Finite electron extinction time in an electronegative afterglow

In the model below, electrons are removed in two ways when the power to a pulsed electronegative discharge is switched off. They attach to gas molecules, and they leave for the walls together with positive ions. The first loss is proportional to the electron density. The second is set by the positive ions and, under the premises below, does not weaken as the electrons run out. The electron density therefore reaches zero at a finite time t*, and what remains is a plasma of positive and negative ions, called an ion-ion plasma.

1. Conventions and premises

The plasma fills a volume V bounded by walls of total area A, the wafer included. It contains electrons of density n_e, one species of positive ion of density n₊ and one species of negative ion of density n₋. All ions are singly charged. The power is switched off at t = 0, and the period that follows is the afterglow. A subscript 0 marks a value at t = 0, and all three initial densities are positive. Units are SI, e is the elementary charge, k_B is Boltzmann's constant and ln is the natural logarithm.

Wall losses are counted per unit volume. If a flux Γ, in particles per unit area and time, reaches the walls, the plasma loses ΓA particles per unit time, and the density falls at the rate ΓA/V. This rate, in m⁻³ s⁻¹, is written G for positive ions, G_e for electrons and G₋ for negative ions.

The model rests on six premises.

P1. The densities are uniform outside thin wall sheaths, whose volume and charge are left out of the balances. The plasma is quasi-neutral at all times:

n₊ = n_e + n₋.   (1)

P2. For t ≥ 0 there is no ionisation and no detachment of electrons from negative ions. The walls absorb the charged particles that reach them and emit none.

P3. Each electron attaches to the gas at a constant rate ν_a > 0, in s⁻¹. For an attaching gas of density n_g and a rate coefficient k_a, this rate is ν_a = k_a n_g. Each attachment removes one electron and creates one negative ion.

P4. Positive and negative ions neutralise each other in the volume at the rate K n₊ n₋, with a constant coefficient K. Electron-ion recombination in the volume is left out.

P5. As long as electrons are present, the sheaths confine the negative ions, so that G₋ = 0.

P6. The positive-ion wall loss G is positive and constant in time.

Sections 2 to 5 use all six premises. Section 6 replaces P6 by a wall loss that follows the ion density, and Section 7 replaces P5 by a sheath that lets negative ions leak out. Each of these two sections gives bounds that can be compared with t*.

2. From three particle balances to one equation

Each density changes at the rate at which its species is created, less the rate at which it is lost. By P2 to P4 the three balances are

dn₊/dt = −K n₊ n₋ − G,   (2)

dn₋/dt = ν_a n_e − K n₊ n₋ − G₋,   (3)

dn_e/dt = −ν_a n_e − G_e.   (4)

Quasi-neutrality ties these together. Differentiating (1) gives dn₊/dt − dn₋/dt − dn_e/dt = 0. Insert (2), (3) and (4). The two neutralisation terms cancel, because each such event removes one charge of each sign. The two attachment terms cancel, because attachment moves a negative charge from one species to another. What is left is −G + G₋ + G_e = 0, or

G = G_e + G₋.   (5)

Equation (5) says that the net electric current to the walls is zero: each positive ion that leaves is accompanied by one negative particle. By P5 that particle is an electron, so G_e = G. The electron balance (4) becomes

dn_e/dt = −ν_a n_e − G.   (6)

The coefficient K does not appear in (6). The two terms that do appear behave differently as n_e falls. The attachment term shrinks in proportion to n_e. The wall term keeps its size, because the electrons have to neutralise the same positive-ion current however few of them are left.

3. Solving for the extinction time

Equation (6) is linear and of first order. Move the attachment term to the left and multiply by the integrating factor exp(ν_a t). By the product rule, the left side is then a single derivative:

d/dt [n_e exp(ν_a t)] = −G exp(ν_a t).   (7)

Integrate from 0 to t, use n_e = n_e0 at t = 0, and divide by exp(ν_a t):

n_e(t) = exp(−ν_a t) [n_e0 − J(t)], with J(t) = ∫₀ᵗ G exp(ν_a t′) dt′.   (8)

The constancy of G has not been used so far, so (8) also holds for a wall loss G(t′) that varies. The exponential in front is positive at any finite time. The electrons therefore vanish when, and only when, J(t) reaches n_e0.

Now apply P6. With G constant the integral is J(t) = (G/ν_a)[exp(ν_a t) − 1], and (8) becomes

n_e(t) = (n_e0 + G/ν_a) exp(−ν_a t) − G/ν_a.   (9)

This is an exponential decay toward the level −G/ν_a. It starts at the positive value n_e0, falls monotonically and heads for a negative limit, so it crosses zero once. Call the crossing time t*. Setting n_e(t*) = 0 in (9) gives

(n_e0 + G/ν_a) exp(−ν_a t*) = G/ν_a.

Multiply both sides by (ν_a/G) exp(ν_a t*):

exp(ν_a t*) = 1 + ν_a n_e0/G.

Taking the logarithm gives the electron extinction time,

t* = (1/ν_a) ln(1 + ν_a n_e0/G).   (10)

The units agree: ν_a n_e0 and G are both in m⁻³ s⁻¹, so the argument of the logarithm is a pure number and t* is a time. Equation (9) describes the electrons for 0 ≤ t ≤ t*. At t* the attachment term in (6) is zero and the slope is dn_e/dt = −G, so the density arrives at zero with a finite slope.

4. What controls the extinction time

Define the wall time t_w and the pure number x by

t_w = n_e0/G,   x = ν_a n_e0/G = ν_a t_w.

The wall time is the time in which the wall loss alone would remove all the electrons. The number x is the ratio of the attachment loss to the wall loss at t = 0. In these terms (10) reads

t* = t_w ln(1 + x)/x.   (11)

The logarithm ln(1 + x) is the integral of 1/(1 + y) from y = 0 to y = x. Over that interval the integrand lies between 1/(1 + x) and 1, so for x > 0

x/(1 + x) < ln(1 + x) < x.   (12)

The right-hand inequality gives t* < t_w: attachment shortens the life of the electron population. For weak attachment, x → 0, the ratio ln(1 + x)/x tends to 1. Then t* tends to t_w, and the decay becomes the straight line n_e0 − Gt.

For strong attachment, write ln(1 + x) = ln x + ln(1 + 1/x). The second term tends to zero as x grows, so t* approaches (ln x)/ν_a. If G tends to zero at fixed ν_a and n_e0, t* grows without limit and (9) becomes n_e0 exp(−ν_a t), which has no zero. Attachment thus speeds up the decay, but it is the wall loss that makes the extinction time finite.

With both losses acting, the electron density reaches zero at t* = 28.2 μs, whereas the straight line of the wall loss alone takes until t_w = 66.7 μs and the exponential of attachment alone never reaches zero. The curves show n_e/n_e0 against time for the example of Section 8, with the assumed n_e0 = 1.0 × 10¹⁶ m⁻³ and the constant rates ν_a = 5.43 × 10⁴ s⁻¹ and G = 1.50 × 10²⁰ m⁻³ s⁻¹, so that x = 3.62.

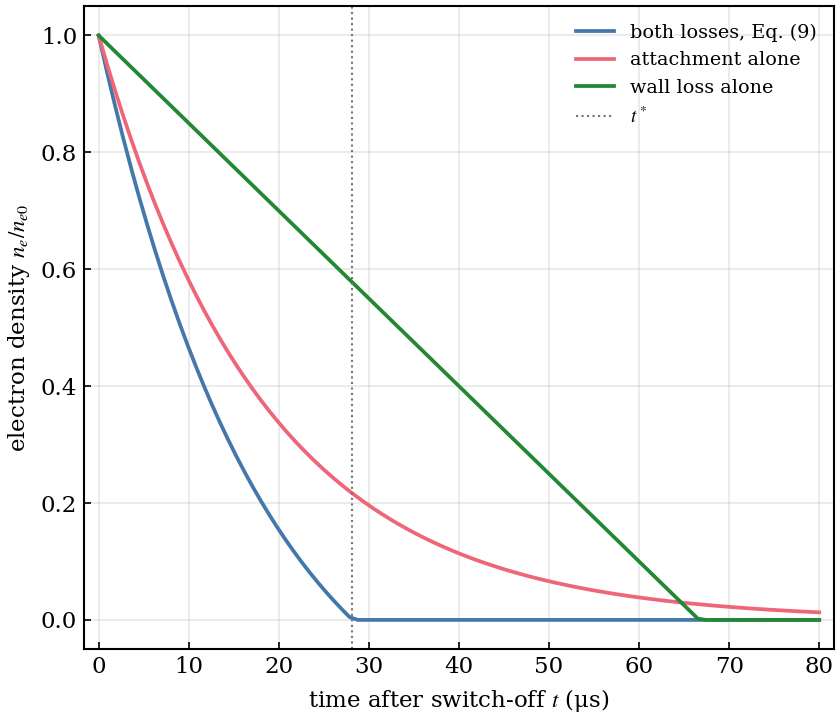

The same result tells where the electrons go. Integrating (6) from 0 to t* gives

n_e0 = ν_a ∫ n_e dt + G t*.

The first term on the right counts the electrons, per unit volume, that became negative ions, and the second counts those that reached the walls. The fraction lost to the walls is therefore G t*/n_e0 = ln(1 + x)/x, and the rest attach.

To find how t* responds to a small change of an input, take the logarithm of (10) and differentiate. The number x is proportional to n_e0 and to ν_a and inversely proportional to G, and ν_a also stands in the prefactor. Hence

∂ln t*/∂ln n_e0 = S,   ∂ln t*/∂ln G = −S,   ∂ln t*/∂ln ν_a = S − 1,

with S = x/[(1 + x) ln(1 + x)].   (13)

The left-hand inequality in (12) shows that 0 < S < 1. More initial electrons lengthen t*, while a larger wall loss or faster attachment shortens it. In each case the relative change of t* is smaller than the relative change of the input.

5. The change to an ion-ion plasma

The ions outlast the electrons. Equation (2) shows that n₊ decreases, so n₊ ≤ n₊₀. In (3) the attachment term is not negative and G₋ = 0, so dn₋/dt ≥ −K n₊₀ n₋. Dividing by n₋ and integrating gives

n₋(t) ≥ n₋₀ exp(−K n₊₀ t) for 0 ≤ t ≤ t*.

The negative-ion density is thus still positive at t*. With n_e = 0, equation (1) gives n₊ = n₋ > 0, which is an ion-ion plasma. By P2 there is no source of electrons, so their density stays at zero until the power returns.

The wall current changes its carrier at the same moment. With no electrons left, G_e = 0, and (5) requires G₋ = G. The confinement of P5 ends at t*, and from then on negative ions reach the walls at the same total rate as positive ions.

Consider square pulses of frequency f and duty cycle D, where D is the fraction of the period during which the power is on. The off-time is t_off = (1 − D)/f. An ion-ion phase occurs if t_off exceeds t*, that is, if

f < f_max = (1 − D)/t*.   (14)

Here t* is evaluated with the values of n_e0, ν_a and G that belong to the pulse train in question.

6. A wall loss that follows the ion density

Keep P1 to P5, and replace P6 by the premise that the positive-ion flux is Γ₊ = u_w n₊, with a constant effective wall speed u_w. Then

G = ν_w n₊, with ν_w = u_w A/V.   (15)

Let G₀ = ν_w n₊₀ be the initial wall loss, and let t* now mean (10) evaluated with G₀. Define the initial electronegativity α₀ = n₋₀/n_e0. By (1), n₊₀ = (1 + α₀) n_e0, so

x = ν_a/[ν_w (1 + α₀)].   (16)

The initial densities therefore enter t* through their ratio α₀. Moreover, t* < t_w gives ν_w t* < 1/(1 + α₀). At high electronegativity the walls take a small fraction of the positive ions in the time t*, since there are many ions for each electron that has to be removed.

To include the neutralisation loss as well, insert (15) into (2):

d(ln n₊)/dt = −(ν_w + K n₋).

Since 0 ≤ n₋ ≤ n₊ ≤ n₊₀, the decay rate in the bracket lies between ν_w and μ = ν_w + K n₊₀. Integrating and multiplying n₊ by ν_w gives

G₀ exp(−μt) ≤ G(t) ≤ G₀ exp(−ν_w t).   (17)

Both bounds have the form G₀ exp(−λt) with a constant λ. For such a wall loss the integral in (8) is

J(t) = G₀ [exp((ν_a − λ)t) − 1]/(ν_a − λ).

Setting J = n_e0 and solving as in Section 3 gives the extinction time

τ(λ) = ln[1 + (ν_a − λ) n_e0/G₀]/(ν_a − λ).   (18)

This is (10) with ν_a replaced by ν_a − λ. In particular τ(0) = t*, and at λ = ν_a the limit of (18) is n_e0/G₀. The time is finite provided the argument of the logarithm is positive, that is, for λ < ν_a + G₀/n_e0. A decaying wall loss thus still extinguishes the electrons if it decays more slowly than this.

A wall loss that is larger at every instant makes J(t) larger at every instant, so J reaches n_e0 sooner. Applying this to (17), and to the constant G₀ that lies above both bounds, gives for the extinction time t_ext of the coupled equations

t* ≤ τ(ν_w) ≤ t_ext ≤ τ(μ),   (19)

provided μ < ν_a + G₀/n_e0. This gives "nearly constant wall loss" a quantitative meaning: using the initial value G₀ in (10) underestimates the extinction time by at most τ(μ) − t*.

7. A sheath that lets negative ions leak out

Keep P1 to P4, and replace P5 by a model of the sheath. The plasma lies at a potential φ above all the walls, so the wafer carries no separate bias. Electrons of mass m_e and negative ions of mass M > m_e have Maxwellian velocity distributions at temperatures T_e and T₋, with T_e ≥ T₋. Both cross the sheath without collisions.

A negative particle of mass m reaches the wall if its velocity component v toward the wall exceeds v_min = √(2eφ/m). For density n and temperature T, the flux is the integral of v over the Maxwellian from v_min to infinity:

Γ = n √(m/(2πk_B T)) ∫ v exp(−mv²/(2k_B T)) dv = (1/4) n c̄ exp(−eφ/(k_B T)),   (20)

where c̄ = √(8k_B T/(πm)) is the mean speed. With Γ₊ = GV/A, the current balance (5) becomes

Γ₊ = (1/4) n_e c̄_e exp(−eφ/(k_B T_e)) + (1/4) n₋ c̄₋ exp(−eφ/(k_B T₋)).   (21)

The right side decreases toward zero as φ grows. At φ = 0 it is at least n₊c̄₋/4, by (1) and because c̄_e > c̄₋. A single positive solution φ therefore exists whenever Γ₊ < n₊c̄₋/4, and we take this condition as a further premise.

If the electrons carry the whole negative current, the first term of (21) gives

φ = (k_B T_e/e) ln[n_e c̄_e/(4Γ₊)].   (22)

At fixed T_e and Γ₊ this barrier sinks as n_e falls, which is how a shrinking electron population keeps up the same wall flux. In the ion-ion plasma the second term carries the current and n₋ = n₊, so

φ = (k_B T₋/e) ln[n₊c̄₋/(4Γ₊)].   (23)

Between these two states the current is shared. The ratio of the two terms of (21) is

G₋/G_e = (n₋/n_e) √(m_e T₋/(M T_e)) exp[−(eφ/k_B)(1/T₋ − 1/T_e)].

Because T_e ≥ T₋ and φ > 0, neither the temperature ratio nor the exponential exceeds 1. Also n₋ ≤ n₊₀. Hence

G₋/G_e ≤ n_c/n_e, with n_c = n₊₀ √(m_e/M).   (24)

Negative ions thus carry a small share of the current as long as n_e is large compared with n_c, and they cannot carry more than half of it until n_e has fallen to n_c.

Now hold G constant, as in P6, and let n_e0 > n_c. Equations (5) and (24) give G n_e/(n_e + n_c) ≤ G_e ≤ G. Inserting this into (4) bounds the electron loss rate:

ν_a n_e + G n_e/(n_e + n_c) ≤ −dn_e/dt ≤ ν_a n_e + G.   (25)

The time in which the density falls from n_e0 to n_c is the integral of dn_e divided by the loss rate. The faster rate in (25) gives its lower bound,

t_lo = (1/ν_a) ln[(ν_a n_e0 + G)/(ν_a n_c + G)].   (26)

For the slower rate, put B = G + ν_a n_c. The reciprocal of that rate splits into partial fractions:

(n_e + n_c)/[n_e (ν_a n_e + B)] = n_c/(B n_e) + G/[B (ν_a n_e + B)].

Integrating each term from n_c to n_e0 gives the upper bound,

t_hi = (n_c/B) ln(n_e0/n_c) + [G/(ν_a B)] ln[(ν_a n_e0 + B)/(ν_a n_c + B)].   (27)

As n_c tends to zero, B tends to G and n_c ln(n_e0/n_c) tends to zero, so both bounds tend to t*. Equation (10) is therefore the limit of this sheath model for a vanishing electron-to-ion mass ratio.

Once n_e is below n_c, the slower rate in (25) is at least n_e[ν_a + G/(2n_c)]. The remaining electrons then decay at least as fast as an exponential with the time constant

t_tail = 1/[ν_a + G/(2n_c)].   (28)

With a leaking sheath, the change to an ion-ion plasma is thus a fall to the level n_c at a time between t_lo and t_hi, followed by this tail.

8. Numerical illustration: pulsed HBr during silicon gate etching

Take a cylindrical chamber of radius R = 20 cm and height L = 10 cm, with the silicon wafer forming part of one end face. The gas pressure is p = 1.5 Pa and the gas temperature is T_g = 400 K. The source is pulsed at f = 5.0 kHz with duty cycle D = 0.5.

The model assumes that the gas is undissociated HBr, that attachment proceeds as e + HBr → H + Br⁻, and that the positive ion is HBr⁺. The mass of Br⁻ is M = 79.9 amu. The following round values are assumed parameters, so the results are those of the model and not measured properties of an HBr plasma:

- initial electron density n_e0 = 1.0 × 10¹⁶ m⁻³;
- initial positive-ion density n₊₀ = 1.0 × 10¹⁷ m⁻³, which makes α₀ = 9.0;
- attachment coefficient k_a = 2.0 × 10⁻¹⁶ m³/s;
- neutralisation coefficient K = 5.0 × 10⁻¹⁴ m³/s;
- effective wall speed u_w = 50 m/s;
- electron temperature at t = 0 given by k_B T_e = 0.50 eV, and negative-ion temperature T₋ = T_g.

Rates. The ideal gas law gives n_g = p/(k_B T_g) = 2.72 × 10²⁰ m⁻³, so ν_a = k_a n_g = 5.43 × 10⁴ s⁻¹. For the cylinder, V/A = RL/[2(R + L)] = 3.33 cm. Equation (15) then gives ν_w = 1500 s⁻¹ and an initial wall loss of 1.50 × 10²⁰ m⁻³ s⁻¹, which we use as the constant G.

Extinction time. The wall time is t_w = 66.7 μs, the attachment time is 1/ν_a = 18.4 μs, and their ratio is x = 3.62. Equation (10) gives

t* = 18.4 μs × ln(1 + 3.62) = 28.2 μs.

The table follows the decay (9) in steps of t*/4. Its third column shows the decay that attachment alone would give, and its last column is the wall's share of the instantaneous electron loss, G/(G + ν_a n_e).

t (μs) | n_e/n_e0 | exp(−ν_a t) | wall share
0 | 1 | 1 | 0.216
7.0 | 0.594 | 0.682 | 0.317
14.1 | 0.317 | 0.465 | 0.465
21.1 | 0.129 | 0.317 | 0.682
28.2 | 0 | 0.216 | 1

Attachment is the larger loss at the start, and the wall loss takes over toward the end. In total 42.3% of the electrons reach the walls and 57.7% become Br⁻. From (13), S = 0.512. To first order, a 1% rise in G shortens t* by 0.51%, and a 1% rise in ν_a shortens it by 0.49%.

Varying wall loss. Here μ = 6500 s⁻¹, which is below ν_a, so (19) applies. When G follows the ion density, the extinction time lies between 28.6 μs and 29.9 μs. It exceeds t* by at most 6.3%.

Leaking sheath. The mean speed of Br⁻ is c̄₋ = 326 m/s. At constant G, equation (2) gives dn₊/dt ≥ −μn₊₀ and hence n₊ ≥ n₊₀(1 − μt). The condition Γ₊ < n₊c̄₋/4 therefore holds at least until t = (1 − 4u_w/c̄₋)/μ = 59.3 μs, which is later than t_hi. Equation (24) gives n_c = 2.62 × 10¹⁴ m⁻³, or 2.6% of n_e0. By (26) and (27) the electron density reaches this level between 26.5 μs and 29.0 μs, an interval that contains t*. By (28) it then falls with a time constant of at most 2.94 μs. Attachment alone would need ln(n_e0/n_c)/ν_a = 67.0 μs to reach the same level.

Sheath barrier. At t = 0, equation (22) gives φ = 2.73 V, which is 79 times k_B T₋/e and confines the Br⁻ ions. In the ion-ion plasma, with Γ₊ = u_w n₊, equation (23) gives φ = 17 mV, which is less than k_B T₋/e.

Pulse timing. The off-time is 100 μs. It is shorter than 1/μ = 154 μs, so by n₊ ≥ n₊₀(1 − μt) the ions last through it. With the initial densities and rates held at the values above, (14) allows an ion-ion phase for pulse frequencies below f_max = 17.7 kHz. At 5.0 kHz the model plasma loses its electrons 28.2 μs after the power is switched off, and Br⁻ ions reach the walls and the wafer during the remaining 71.8 μs of each off-time.